THE EPSTEIN–NESBET SECOND-ORDER CORRECTION IN CIPSI

CIPSI (configuration interaction using a perturbative selection made iteratively) diagonalises the Hamiltonian in a selected set of Slater determinants and treats the remaining determinants by second-order perturbation theory. At each "Predict", write down your answer before reading on.

1. Premises

(P1) The nuclei are fixed. The electronic Hamiltonian H is a real symmetric matrix in a finite basis of determinants built from one set of orthonormal spin orbitals. Its eigenvalues in the whole basis are the full configuration interaction (full CI) energies.

(P2) The basis is split into selected determinants |i⟩, |j⟩ and outer determinants |a⟩, |b⟩. The projectors on the two spaces are P = Σ_i |i⟩⟨i| and Q = 1 − P. Matrix elements are written H_ai = ⟨a|H|i⟩.

(P3) The real, normalised vector Ψ = Σ_i c_i |i⟩ is an eigenvector of the selected block:

Σ_j H_ij c_j = E_var c_i.

The variational energy E_var = ⟨Ψ|H|Ψ⟩ is a nondegenerate eigenvalue of that block. It need not be the lowest one.

(P4) Every outer gap Δ_a = H_aa − E_var is nonzero.

2. What H does to Ψ

Predict: which components does HΨ − E_var Ψ have?

Insert 1 = P + Q in front of HΨ. By (P3), PHΨ = E_var Ψ, so the remainder lies entirely in the outer space:

HΨ = E_var Ψ + Σ_a v_a |a⟩,   (1)

v_a = ⟨a|H|Ψ⟩ = Σ_i H_ai c_i.   (2)

For a Hamiltonian with one- and two-electron terms, the Slater–Condon rules give H_ai = 0 when the determinants differ in more than two spin orbitals. Hence v_a vanishes unless |a⟩ is a single or double excitation of some selected determinant.

3. The partition

The Epstein–Nesbet zeroth-order Hamiltonian keeps the whole selected block and the diagonal of the outer block:

H₀ = PHP + Σ_a H_aa |a⟩⟨a|.   (3)

Predict: what is left for the perturbation V = H − H₀?

Write H = PHP + PHQ + QHP + QHQ and subtract (3):

V = PHQ + QHP + Σ_a Σ_(b≠a) H_ab |a⟩⟨b|.   (4)

Thus PVP = 0 and ⟨a|V|a⟩ = 0. Since H₀Ψ = E_var Ψ, equation (1) becomes

VΨ = Σ_a v_a |a⟩.   (5)

The eigenvectors of H₀ form a complete orthonormal set. They are Ψ, the other eigenvectors Ψ_k of the selected block with energies E_k, and the outer determinants with energies H_aa. By (P3) and (P4), none of the other energies equals E_var.

4. The order-by-order equations

Consider H(λ) = H₀ + λV, which equals H at λ = 1. Because E_var is a simple eigenvalue of H₀, the analytic implicit function theorem gives power series for sufficiently small λ:

E(λ) = E_var + λE⁽¹⁾ + λ²E⁽²⁾ + λ³E⁽³⁾ + …,

Ψ(λ) = Ψ + λΨ⁽¹⁾ + λ²Ψ⁽²⁾ + ….

We fix the scale of Ψ(λ) by intermediate normalisation, ⟨Ψ|Ψ(λ)⟩ = 1, which makes every correction orthogonal to Ψ. The correction E_PT2 is defined as the coefficient E⁽²⁾, a definition that does not require convergence at λ = 1.

Insert the series into H(λ)Ψ(λ) = E(λ)Ψ(λ) and collect the terms in λ and in λ²:

(H₀ − E_var)Ψ⁽¹⁾ = (E⁽¹⁾ − V)Ψ,   (6)

(H₀ − E_var)Ψ⁽²⁾ = (E⁽¹⁾ − V)Ψ⁽¹⁾ + E⁽²⁾Ψ.   (7)

5. First order

Predict: does the energy change at first order? Do the selected coefficients?

Project (6) on Ψ. The left side vanishes because H₀ is symmetric and H₀Ψ = E_var Ψ. By (5), VΨ is orthogonal to Ψ, so

E⁽¹⁾ = ⟨Ψ|V|Ψ⟩ = 0.   (8)

Next project (6) on another selected eigenvector Ψ_k, which is also orthogonal to VΨ:

(E_k − E_var)⟨Ψ_k|Ψ⁽¹⁾⟩ = 0.

The first factor is nonzero by (P3), so the overlap vanishes. Together with ⟨Ψ|Ψ⁽¹⁾⟩ = 0, this shows that Ψ⁽¹⁾ has no selected component. Both answers are no.

Predict: what is the outer coefficient c_a = ⟨a|Ψ⁽¹⁾⟩, including its sign?

Project (6) on |a⟩. Since |a⟩ is an eigenvector of H₀, the equation contains a single unknown: (H_aa − E_var)c_a = −v_a. By (P4) we may divide:

c_a = ⟨a|H|Ψ⟩/(E_var − H_aa) = −v_a/Δ_a,   (9)

and Ψ⁽¹⁾ = Σ_a c_a |a⟩.

6. Second order

Predict: will the energy contain the square of the sum Σ_i H_ai c_i, or the sum of the squares of its terms?

Project (7) on Ψ. The left side vanishes again, and (8) and (5) leave

E⁽²⁾ = ⟨Ψ|V|Ψ⁽¹⁾⟩ = Σ_a v_a c_a.

Substituting (2) and (9) gives the result, valid under (P1) to (P4):

E_PT2 = Σ_a (Σ_i H_ai c_i)²/(E_var − H_aa) = −Σ_a v_a²/Δ_a.   (10)

The index a runs over outer determinants only, because Ψ⁽¹⁾ has no selected component. The sum over i comes before the square, so couplings from different selected determinants to the same |a⟩ can reinforce or cancel. If all gaps are positive, E_PT2 ≤ 0.

Predict: at which order do the couplings H_ab between outer determinants first enter the energy?

They are absent from (10). The λ³ equation, projected on Ψ, gives E⁽³⁾ = ⟨Ψ|V|Ψ⁽²⁾⟩ = Σ_a v_a ⟨a|Ψ⁽²⁾⟩. Projecting (7) on |a⟩ gives Δ_a ⟨a|Ψ⁽²⁾⟩ = −Σ_(b≠a) H_ab c_b. With (9), they therefore enter at third order:

E⁽³⁾ = Σ_a Σ_(b≠a) c_a H_ab c_b.

7. The variance and the mean gap

The energy variance of Ψ is Var = ⟨Ψ|H²|Ψ⟩ − E_var².

Predict: can you express it through the v_a alone?

Because H is symmetric, ⟨Ψ|H²|Ψ⟩ is the squared norm of HΨ. The terms of (1) are mutually orthogonal, so that squared norm is E_var² + Σ_a v_a². Hence

Var = Σ_a ⟨a|H|Ψ⟩² = Σ_a v_a².   (11)

If Var = 0, every v_a vanishes, Ψ is a full CI eigenvector by (1), and E_PT2 = 0. For the other case add one premise.

(P5) Var > 0, and Δ_a > 0 for every determinant with v_a ≠ 0.

Define the weights w_a = v_a²/Var, which are nonnegative and sum to 1. Putting v_a² = w_a Var into (10) gives

E_PT2 = −Var/D,   with   1/D = Σ_a w_a/Δ_a.   (12)

So D is the weighted harmonic mean of the gaps. Let Δ_min and Δ_max be the smallest and largest gaps with nonzero weight. The average 1/D lies between 1/Δ_max and 1/Δ_min, and therefore

Var/Δ_max ≤ |E_PT2| ≤ Var/Δ_min.

To see why (P5) is needed, take two outer determinants with equal nonzero couplings and opposite gaps. Their terms cancel in (10) although Var > 0, and no finite D satisfies (12).

8. The selection rule

Each outer determinant contributes e_a = −v_a²/Δ_a to (10). A CIPSI cycle moves the determinants with the largest |e_a| into the selected space, diagonalises the enlarged block and evaluates (10) again.

Predict: for Δ_a > 0 and v_a ≠ 0, does mixing Ψ with |a⟩ variationally lower the energy by more or by less than |e_a|?

In the plane spanned by Ψ and |a⟩, the matrix of H − E_var has rows (0, v_a) and (v_a, Δ_a). Its eigenvalues δ obey δ(δ − Δ_a) = v_a², and the lower one is

δ = [Δ_a − √(Δ_a² + 4v_a²)]/2 = −v_a²/Δ_a + O(v_a⁴).

Thus e_a is the leading term of the variational lowering, which justifies ranking determinants by it. Moreover, (Δ_a + 2v_a²/Δ_a)² exceeds Δ_a² + 4v_a² by 4v_a⁴/Δ_a², so e_a < δ < 0. The answer is less. If the whole basis consists of these two vectors, E_var + δ is the full CI ground energy. Consequently E_var + E_PT2 is not in general an upper bound to it.

9. Illustration: the lowest vertical excitation of model ethylene

Represent an isolated molecule of the process gas ethylene by the four electrons of its C=C bond. The geometry is the same for all states, so the excitations are vertical. Each carbon carries one σ and one π orbital, all four orthonormal.

The model places one electron in each of the channels σ↑, σ↓, π↑, π↓, numbered 1 to 4 and written in that order in every determinant. Electron m occupies the bonding combination (n_m = 0) or the antibonding combination (n_m = 1). This gives 16 determinants |n₁n₂;n₃n₄⟩. The antibonding level lies above the bonding level by ε_σ or ε_π.

Let the repulsion of two electrons take one value when they are on the same carbon and another when they are on different carbons. It is then a constant plus a multiple of the product of their operators X_m, where X_m is +1 on one carbon and −1 on the other. This sign change interchanges the bonding and antibonding combinations, so X_m flips n_m. Dropping the constants,

H = ε_σ(n₁ + n₂) + ε_π(n₃ + n₄) + K_σ X₁X₂ + K_π X₃X₄ + L(X₁ + X₂)(X₃ + X₄).   (13)

The assumed parameters are ε_σ = 18 eV, ε_π = 6 eV, K_σ = 1.5 eV, K_π = 2 eV and L = 1 eV. All the numbers below belong to this model.

Select the four determinants |00;n₃n₄⟩, leaving 12 outer ones. The selected block splits into two 2 × 2 matrices. The first has rows (0, K_π) and (K_π, 2ε_π), and its lower root is the ground state G:

Ψ_G = c₀|00;00⟩ + c₁|00;11⟩,   E_G = ε_π − √(ε_π² + K_π²).

Here c₁/c₀ = E_G/K_π, which with normalisation gives c₀ = 0.987 and c₁ = -0.160. The second has rows (ε_π, K_π) and (K_π, ε_π). Its spatially antisymmetric eigenvector is the π → π* triplet T, and its symmetric one is the singlet S:

Ψ_T = (|00;01⟩ − |00;10⟩)/√2,   E_T = ε_π − K_π,

Ψ_S = (|00;01⟩ + |00;10⟩)/√2,   E_S = ε_π + K_π.

The four selected eigenvalues are distinct. The smallest outer diagonal element, ε_σ, exceeds E_G, E_T and E_S, so all gaps are positive for these three states.

Predict: the L term connects both |00;01⟩ and |00;10⟩ to the outer determinant |01;00⟩. Does that determinant lower T, S or both?

By (2), its coupling is (L − L)/√2 = 0 for T and (L + L)/√2 = √2 L for S. It lowers S alone. Applying (13) in the same way gives all the nonzero couplings.

State G
• |11;00⟩: v = K_σ c₀, Δ = 2ε_σ − E_G.
• |11;11⟩: v = K_σ c₁, Δ = 2ε_σ + 2ε_π − E_G.
• The four determinants with one σ* and one π* electron: v = L(c₀ + c₁), Δ = ε_σ + ε_π − E_G.

State T
• |11;01⟩ and |11;10⟩: v = ±K_σ/√2, Δ = 2ε_σ + K_π.

State S
• |11;01⟩ and |11;10⟩: v = K_σ/√2, Δ = 2ε_σ − K_π.
• |01;00⟩ and |10;00⟩: v = √2 L, Δ = ε_σ − ε_π − K_π.
• |01;11⟩ and |10;11⟩: v = √2 L, Δ = ε_σ + ε_π − K_π.

Equations (10), (11) and (12) now give:

G: Var = 4.99 eV², D = 28.7 eV, E_PT2 = -0.174 eV.
T: Var = 2.25 eV², D = 38.0 eV, E_PT2 = -0.059 eV.
S: Var = 10.25 eV², D = 15.8 eV, E_PT2 = -0.648 eV.

State S has both the largest variance and the smallest mean gap, so its correction is the largest in magnitude. Its next CIPSI cycle would select |01;00⟩ and |10;00⟩ first, each with e_a = -0.200 eV.

The three lowest eigenvalues of the complete 16 × 16 matrix (13) supply the full CI comparison:

G: E_var = -0.325 eV, E_var + E_PT2 = -0.499 eV, full CI -0.478 eV.
T: E_var = 4.000 eV, E_var + E_PT2 = 3.941 eV, full CI 3.938 eV.
S: E_var = 8.000 eV, E_var + E_PT2 = 7.352 eV, full CI 7.518 eV.

The corrected energies of G and S lie below full CI, and that of T lies above it.

Predict: all three corrections are negative. Must the excitation energies fall?

An excitation energy changes by the difference of two corrections. State S is lowered more than G, so the singlet excitation falls from 8.32 eV to 7.85 eV, against 8.00 eV in full CI. State T is lowered less than G, so the triplet excitation, the lowest vertical excitation of the model, rises from 4.325 eV to 4.439 eV, against 4.416 eV in full CI. The second-order correction reduces the magnitude of its error from 0.092 eV to 0.023 eV.

The variational triplet excitation energy stays flat at 4.325 eV when plotted against the coupling L, which does not enter the selected block; the other parameters are held at ε_σ = 18 eV, ε_π = 6 eV, K_σ = 1.5 eV and K_π = 2 eV. The corrected value rises quadratically, because the L term lowers G and leaves T unchanged. It follows the rise of the full CI curve but overshoots it, by more as L grows.

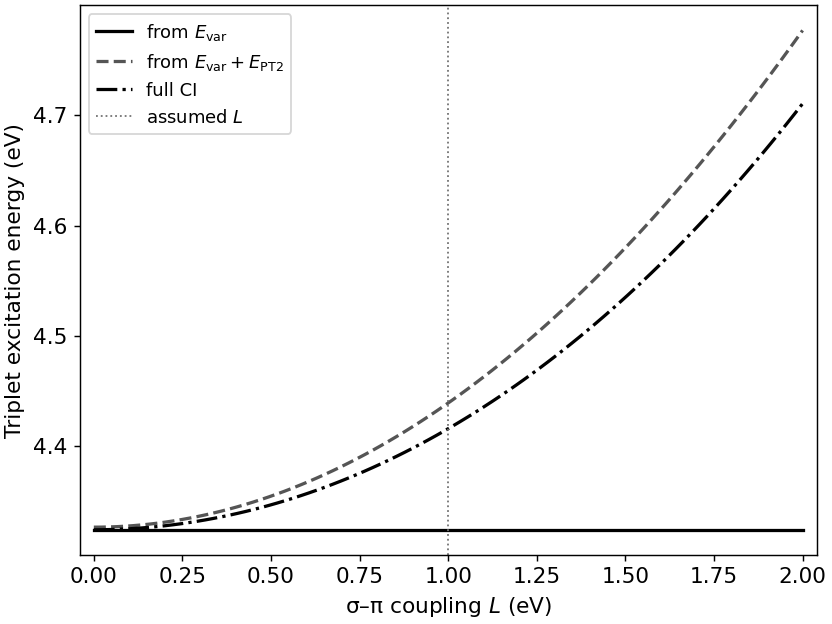

